Appendix: Splice error from one omitted exposure

An extraction glitch interrupts an As⁺ ribbon beam during a linear scan. After the restart, a strip of length d in beam-centre position has received no beam in that pass. The resulting dose error follows in closed form from a row of equal exposures with one exposure left out.

Premises and conventions

The scan coordinate x runs along the height of the ribbon. The beam is uniform along its width, so the problem is one-dimensional. Its normalised profile along x is

g(x) = exp[−x²/(2s²)] / (√(2π) s), with ∫ g(x) dx = 1 over the whole line.

The quoted beam height H = 20 mm is taken as the full width at half maximum. The condition g(H/2) = g(0)/2 gives

s = H / [2√(2 ln 2)] = 8.49 mm.

The planned dose D is delivered in N equal passes. The scan extends far enough beyond the region considered for the row of exposures to be treated as infinite. The beam has the same profile and intensity before and after the fault, and it switches instantly. The fractional deficit δ(x) is the missing dose divided by D, positive where dose is missing.

The model

Replace each pass by stationary exposures at x = nd, where n runs over all integers. The pitch equals the gap d. Each exposure delivers q ions per unit length of ribbon and therefore adds the dose q g(x − nd).

Averaged over one pitch, a pass gives the dose q/d, because the contributions of all exposures to one cell add up to the full integral of g. Hence D = Nq/d.

Now omit the exposure at x = 0 in one pass. The missing dose is q g(x), and division by D gives

δ(x) = (d/N) g(x) = [d / (√(2π) s N)] exp[−x²/(2s²)].

This is a Gaussian stripe with the standard deviation s of the beam and the peak

δ(0) = d / (√(2π) s N).

Within the model both statements hold for any d. If the exposure is repeated instead of omitted, the same term is added to the dose, and δ changes sign.

The reference dose D is a cell average. By Poisson summation, the intact row gives the local dose

D {1 + 2 Σ exp(−2π²k²s²/d²) cos(2πkx/d)}, k = 1, 2, 3, …

The ripple is largest at x = 0, where every cosine equals 1, and it vanishes as d/s → 0. For d = 10 mm its largest fractional value is 1.31 × 10⁻⁶, and it is smaller for smaller d.

From one exposure to a continuous scan

Divide the pitch and the charge per exposure by m, and omit m consecutive exposures centred on x = 0. The missing length is still d. The deficit is now a midpoint sum of m Gaussians, which for m → ∞ becomes the integral for a continuous scan at constant speed:

δc(x) = (1/N) ∫ g(x − u) du, u from −d/2 to d/2
= (1/2N) {erf[(x + d/2)/(√2 s)] − erf[(x − d/2)/(√2 s)]}.

Its peak is

δc(0) = (1/N) erf[d/(2√2 s)].

Both stripes have the area d/N, so both models lose the same number of ions.

To compare the shapes, expand g(x − u) about u = 0. The linear term integrates to zero. The remainder is at most (d³/24) max|g″|, since ∫ u²/2 du = d³/24 over the gap. From g″ = (x²/s² − 1) g/s², the largest magnitude is g(0)/s², reached at x = 0. Therefore, at every x,

|δc(x) − δ(x)| ≤ [d²/(24s²)] δ(0).

For d ≪ s the continuous scan thus leaves the same Gaussian stripe as the single omitted exposure, with the peak d/(√(2π) s N). The difference, relative to the peak, is of second order in d/s.

Numbers

For a single pass, N = 1, the peak deficits are:

d = 1 mm: one exposure 4.6972 %, continuous scan 4.6945 %
d = 5 mm: one exposure 23.486 %, continuous scan 23.151 %
d = 10 mm: one exposure 46.972 %, continuous scan 44.394 %

The bound d²/(24s²) on the relative difference is 0.0578 %, 1.44 % and 5.78 %, respectively.

The one-exposure stripe δ(x) is compared with the continuous-scan stripe δc(x) in the figure, for gaps d of 5 mm and 10 mm, with H = 20 mm and N = 1. At the smaller gap the two profiles nearly coincide. At the larger gap the continuous scan gives a visibly lower peak and slightly higher flanks.

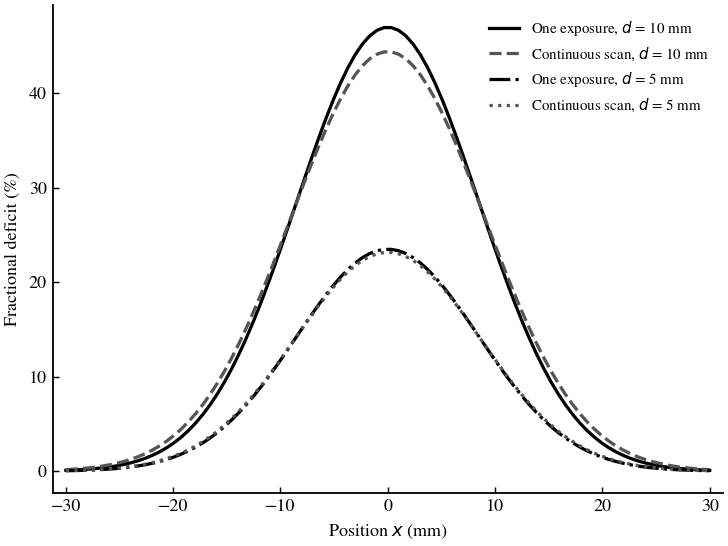

For one fault with d = 1 mm in N = 10 equal passes, the one-exposure model gives a peak deficit of 0.470 %. At a planned dose of 10¹⁵ cm⁻² this is a missing dose of 4.70 × 10¹² cm⁻² at the centre of the stripe. The continuous scan gives 0.469 % for the same fault.